# Chip section across a ground wafer

A cup wheel grinds a rotating wafer by axial infeed. The problems below find the mean cross-section of the chips as a function of wafer radius, convert it to a grit depth, and apply both to coarse grinding of silicon.

**Conventions used throughout**

- The wafer has radius $R$, and $r$ is the distance from its axis. The centreline of the wheel rim is a circle of radius $R_w$ that passes through the wafer axis, with $R\le 2R_w$. The rim has width $W$.
- Contact is restricted to one half of the rim, on one side of the line through the wafer axis and the wheel axis. A small tilt between the axes selects this half. The tilt is neglected in all lengths and areas.
- The infeed speed $f$ is the speed at which wheel and wafer approach along the wafer axis. Grinding is steady, so every point of the wafer surface recedes at $f$.
- All grits on the rim are given the centreline speed $V_s$. The number of active grits per unit rim area, $C$, is the same everywhere in the contact.
- Active grits remove all the material. The chip section of a grit is the area it removes in the plane perpendicular to its path, and $\bar A(r)$ is the average over the active grits at radius $r$.

## Problem 1: How does the rim cross the wafer?

Let $\theta$ be the angle at the wheel centre between the wafer axis and a point on the rim centreline. Find the distance $r$ of this point from the wafer axis. Then find how much radius $dr$ is gained per arc length $dl$ along the rim.

### Solution

Put the wafer axis at the origin and the wheel centre at $(0,R_w)$. The point on the rim is

$$x=R_w\sin\theta,\qquad y=R_w(1-\cos\theta).$$

Its squared distance from the origin is

$$r^2=x^2+y^2=2R_w^2(1-\cos\theta)=4R_w^2\sin^2(\theta/2),$$

so $r=2R_w\sin(\theta/2)$ for $0\le\theta\le\pi$. The arc length is $dl=R_w\,d\theta$, and therefore

$$\frac{dr}{dl}=\cos(\theta/2)=\sqrt{1-\frac{r^2}{4R_w^2}}.$$

At the wafer axis the rim runs radially and $dr/dl=1$. Further out it crosses the circles of constant $r$ obliquely, so a ring of given width $dr$ contains a longer piece of rim.

## Problem 2: What is the mean chip section?

Take a rim that is thin compared with the radius considered, $W\ll r$, and a wafer that turns slowly enough for the grit speed relative to the wafer to be $V_s$. Balance the volume removed from the ring between $r$ and $r+dr$, and find $\bar A(r)$. Check the answer against the removal rate of the whole wafer.

### Solution

The ring has area $2\pi r\,dr$ and recedes at $f$. It loses volume at the rate

$$d\dot V=2\pi r f\,dr.$$

The piece of thin rim above the ring has area $W\,dl$ and carries $CW\,dl$ active grits. A grit with chip section $A$ removes volume at the rate $AV_s$. Summed over the grits in the ring, this gives

$$d\dot V=\bar A\,V_s\,CW\,dl.$$

Equating the two rates and using Problem 1 yields

$$\boxed{\;\bar A(r)=\frac{2\pi r f}{CWV_s}\,\frac{dr}{dl}=\frac{2\pi r f}{CWV_s}\sqrt{1-\frac{r^2}{4R_w^2}}\;}$$

The factor $r$ comes from the ring area: an outer ring holds more material for each unit of radial width. The square root comes from the longer piece of rim that shares this work.

For the check, integrate the removal along the rim from the axis to the wafer edge, where $\theta=\theta_R$ and $R=2R_w\sin(\theta_R/2)$:

$$\int_0^{\theta_R}\bar A\,V_sCW\,R_w\,d\theta
=4\pi R_w^2f\int_0^{\theta_R}\sin\frac{\theta}{2}\cos\frac{\theta}{2}\,d\theta
=4\pi R_w^2 f\sin^2\frac{\theta_R}{2}=\pi R^2f.$$

This is the wafer area times the infeed speed, as required.

The restriction to one half of the rim matters. If both halves cut with the same $C$, each ring would have twice as many active grits, and $\bar A$ would be half as large.

## Problem 3: What does the wafer's own rotation change?

The wafer turns at angular speed $\Omega$, counted positive when wafer and wheel turn in the same sense. Find the grit speed $u$ relative to the wafer surface and the corrected chip section.

### Solution

With the coordinates of Problem 1 and a wheel turning anticlockwise, the grit velocity is $V_s(\cos\theta,\sin\theta)$. The wafer surface below it moves at $\Omega(-y,x)$. The squared relative speed is

$$u^2=(V_s\cos\theta+\Omega y)^2+(V_s\sin\theta-\Omega x)^2.$$

The squares add up to $V_s^2+\Omega^2r^2$. The cross term is

$$2V_s\Omega(y\cos\theta-x\sin\theta)=-2V_s\Omega R_w(1-\cos\theta)=-\frac{V_s\Omega r^2}{R_w}.$$

Hence

$$u^2=V_s^2+\Omega^2r^2-\frac{V_s\Omega r^2}{R_w}.$$

The volume balance is unchanged except that each grit now sweeps at $u$. The corrected section is $\bar A\,V_s/u$, with $\bar A$ from Problem 2. By the triangle inequality, $u$ differs from $V_s$ by at most $|\Omega|r$, so $|\Omega|r\ll V_s$ is sufficient for neglecting the wafer's rotation in the boxed result.

## Problem 4: Where are the chips largest?

Find the radius at which $\bar A$ from Problem 2 would peak. Decide where the largest mean section lies on a wafer with $R<\sqrt2\,R_w$.

### Solution

Since $\bar A$ is positive, it peaks where its square does. The square is proportional to

$$r^2\left(1-\frac{r^2}{4R_w^2}\right),$$

whose derivative with respect to $r^2$ is $1-r^2/(2R_w^2)$. The derivative is positive for $r<\sqrt2\,R_w$ and vanishes at $r=\sqrt2\,R_w$.

A wafer with $R<\sqrt2\,R_w$ ends before the peak. Its mean chip section grows all the way outwards and is largest at the edge.

## Problem 5: How does grit depth vary with radius?

Suppose that all chip sections have similar shapes, so that a section of depth $h$ has area $A=\kappa h^2$ with one constant $\kappa$. Find the root-mean-square depth $h_{\rm rms}(r)$ and its behaviour for $W\ll r\ll R_w$. Evaluate $\kappa$ for a triangular section whose sides make an angle $\alpha$ with the wafer normal.

### Solution

Averaging $A=\kappa h^2$ over the active grits gives $\bar A=\kappa h_{\rm rms}^2$. Therefore

$$h_{\rm rms}(r)=\left[\frac{2\pi r f}{\kappa CWV_s}\sqrt{1-\frac{r^2}{4R_w^2}}\right]^{1/2}.$$

For $r\ll R_w$ the inner square root tends to 1, and

$$h_{\rm rms}\simeq\sqrt{\frac{2\pi f}{\kappa CWV_s}}\;\sqrt r .$$

The depth grows as $\sqrt r$ because the section grows as $r$ and similar shapes scale as the square of their depth. The mean depth follows the same law if the distribution of $h/h_{\rm rms}$ does not depend on $r$.

The local exponent shows how the law bends further out:

$$\frac{d\ln h_{\rm rms}}{d\ln r}=\frac12\,\frac{1-r^2/(2R_w^2)}{1-r^2/(4R_w^2)}.$$

It starts at $1/2$ and falls to zero at $r=\sqrt2\,R_w$, the peak found in Problem 4.

For the triangle, the width at height $z$ above the tip is $2z\tan\alpha$. Integration from 0 to $h$ gives $A=h^2\tan\alpha$, so $\kappa=\tan\alpha$.

## Problem 6: What happens right at the centre?

The boxed formula gives $\bar A=0$ at $r=0$, but its derivation assumed $W\ll r$. Keep the width of the rim and find the mean section near the axis. Neglect the wafer's rotation speed again.

### Solution

Let $\varphi$ be the polar angle about the wafer axis, measured from the direction of the wheel centre. The half of the rim in contact occupies angles between 0 and $\pi$. A point at $(r,\varphi)$ lies at a distance $\rho$ from the wheel centre, where

$$\rho^2=R_w^2+r^2-2R_wr\cos\varphi.$$

The rim extends from $\rho=R_w-W/2$ to $\rho=R_w+W/2$. For $W/2\le r\le 2R_w-W/2$, the circle of radius $r$ lies under the rim over the angle

$$\Delta\varphi=\arccos\frac{r^2-R_wW-W^2/4}{2R_wr}-\arccos\frac{r^2+R_wW-W^2/4}{2R_wr}.$$

The rim area above the ring is $r\,\Delta\varphi\,dr$. The volume balance $2\pi rf\,dr=\bar A V_sC\,r\,\Delta\varphi\,dr$ gives

$$\bar A(r)=\frac{2\pi f}{CV_s\,\Delta\varphi}.$$

Three cases follow.

**Thin rim.** To first order in $W$,

$$\Delta\varphi=\frac{W}{r\sqrt{1-r^2/(4R_w^2)}},$$

which restores the boxed result by a second route.

**Close to the axis, outside the fully covered disc.** For $W/2\le r\ll R_w$, the angle becomes $\Delta\varphi\simeq2\arcsin[W/(2r)]$. The thin-rim section is then too large by the factor

$$\frac{\arcsin[W/(2r)]}{W/(2r)}=1+\frac{W^2}{24r^2}+\dots$$

The correction shrinks as the square of $W/r$.

**Fully covered disc.** At $r=W/2$ the two arccosines are $\pi$ and 0. Inside this radius the rim covers the whole contacting half of each circle, so $\Delta\varphi=\pi$ and

$$\bar A=\frac{2f}{CV_s}\qquad(r\le W/2).$$

The section is constant there instead of falling to zero. The $\sqrt r$ law for the depth thus belongs to the interval $W\ll r\ll R_w$, and the depth levels off at the axis.

## Problem 7: How many grits cut?

Model the abrasive as equal spheres of diameter $d_g$ that fill a volume fraction $v$ of the rim, with centres distributed uniformly. A fraction $\xi$ of the spheres intersected by the rim surface is active. Find $C$ and the dependence of $h_{\rm rms}$ on grit size.

### Solution

The number of spheres per unit volume is $v$ divided by the volume of one sphere:

$$n=\frac{6v}{\pi d_g^3}.$$

A plane intersects the spheres whose centres lie within $d_g/2$ of it on either side. These centres fill a layer of thickness $d_g$, so there are $nd_g$ intersected spheres per unit area. The active density is

$$C=\xi\,n\,d_g=\frac{6\,\xi v}{\pi d_g^2}.$$

Since $h_{\rm rms}\propto C^{-1/2}$, the depth is proportional to $d_g$ when $\xi$, $v$, $\kappa$ and the machine settings are fixed. Coarser grit leaves fewer cutting points, and each must remove more.

## Problem 8: Coarse grinding of a silicon wafer

A silicon wafer of diameter 300 mm is ground with mesh 325 grit. The machine settings are:

| Quantity | Value |
|---|---|
| Rim centreline radius $R_w$ | 150 mm |
| Rim width $W$ | 3 mm |
| Wheel rotation | 40 turns per second |
| Wafer rotation | 2 turns per second |
| Infeed speed $f$ | 3 µm/s |

The grit is represented by the spheres of Problem 7, with assumed diameter $d_g=$ 45 µm, assumed volume fraction $v=$ 0.125 and assumed active fraction $\xi=$ 0.1. The chip sections are triangles with an assumed angle $\alpha=$ 60° between side and wafer normal.

1. Find the mean chip section and the rms depth at several radii, and compare the depth with the $\sqrt r$ law.
2. Assess the effects of rim width and wafer rotation.
3. Find the infeed speed that would give an rms depth of 0.5 µm at the wafer edge.

### Solution

**1. Section and depth.** The rim speed is $V_s=2\pi R_w$ times the wheel's turns per second, which gives 37.7 m/s. The grit model gives $C=$ 11.8 active grits per mm². Problems 2 and 5 then supply the second and third columns below. The last column extends the first depth outwards in proportion to $\sqrt r$.

| $r$ (mm) | $\bar A$ (µm²) | $h_{\rm rms}$ (µm) | $\sqrt r$ extension (µm) |
|---|---|---|---|
| 10 | 0.141 | 0.286 | 0.286 |
| 50 | 0.697 | 0.634 | 0.639 |
| 100 | 1.33 | 0.877 | 0.903 |
| 150 | 1.84 | 1.03 | 1.11 |

The wafer radius is smaller than $\sqrt2\,R_w$, so the edge has the largest mean section. The depth falls below the $\sqrt r$ extension towards the edge because the rim crosses the outer rings obliquely. The local exponent there is 0.333, compared with $1/2$ in the inner range.

These lengths and areas are results of the model with its assumed grit parameters. The ratio of depths at two radii does not depend on those parameters, since $C$ and $\kappa$ cancel. From $r=$ 10 mm to the edge, the depth grows by a factor of 3.61.

**2. Corrections.** At $r=$ 10 mm, the full expression of Problem 6 shows that the thin-rim section is too large by a factor of 1.0038. Within $W/2$ of the axis, the section levels off at 0.0135 µm², which corresponds to an rms depth of 0.0883 µm.

The rms depth is constant out to $r=W/2$, then rises to join the $\sqrt r$ law, and drops slightly below that law towards the wafer edge. The curve with rim width uses the full angle $\Delta\varphi$ of Problem 6 and neglects the wafer's rotation. Both curves hold the rim width at 3 mm, the rim radius at 150 mm, the infeed speed at 3 µm/s and the wheel rotation at 40 turns per second, with the grit parameters assumed above.

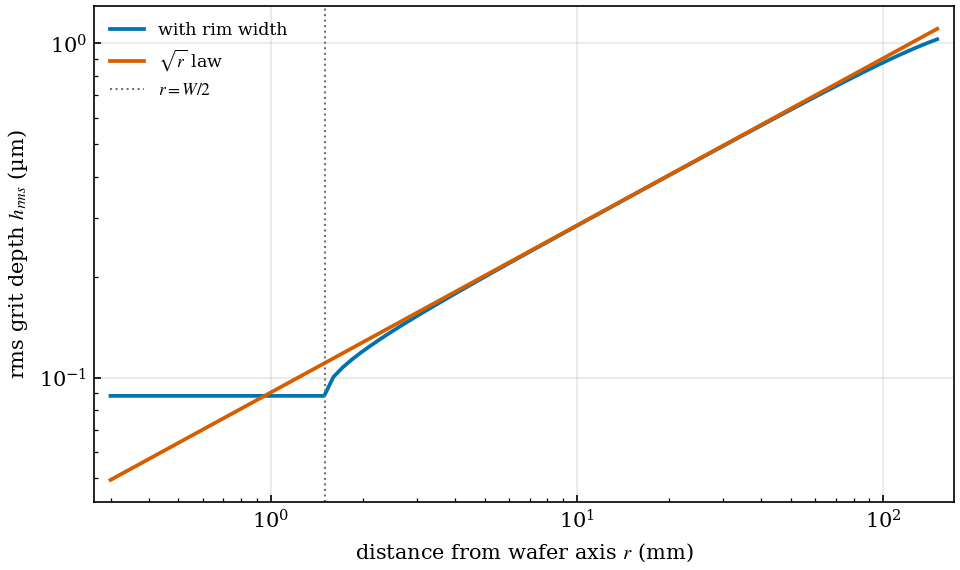

At the wafer edge, the correction factor $V_s/u$ for the chip section is 1.025 when wheel and wafer turn in the same sense. It is 0.9747 when they turn in opposite senses. Rotation in the same sense lowers the relative speed here, so each grit must take a larger section to remove the same volume.

**3. Infeed speed for a chosen edge depth.** Solving the depth formula of Problem 5 for $f$ at $r=R$ gives

$$f=\frac{\kappa h_{\rm rms}^2\,CWV_s}{2\pi R\sqrt{1-R^2/(4R_w^2)}}.$$

For the chosen depth this is 0.707 µm/s. Removing a given thickness takes a time inversely proportional to $f$, so it takes 4.24 times as long as at the original infeed speed. With the other settings fixed, halving the depth costs a factor of four in time.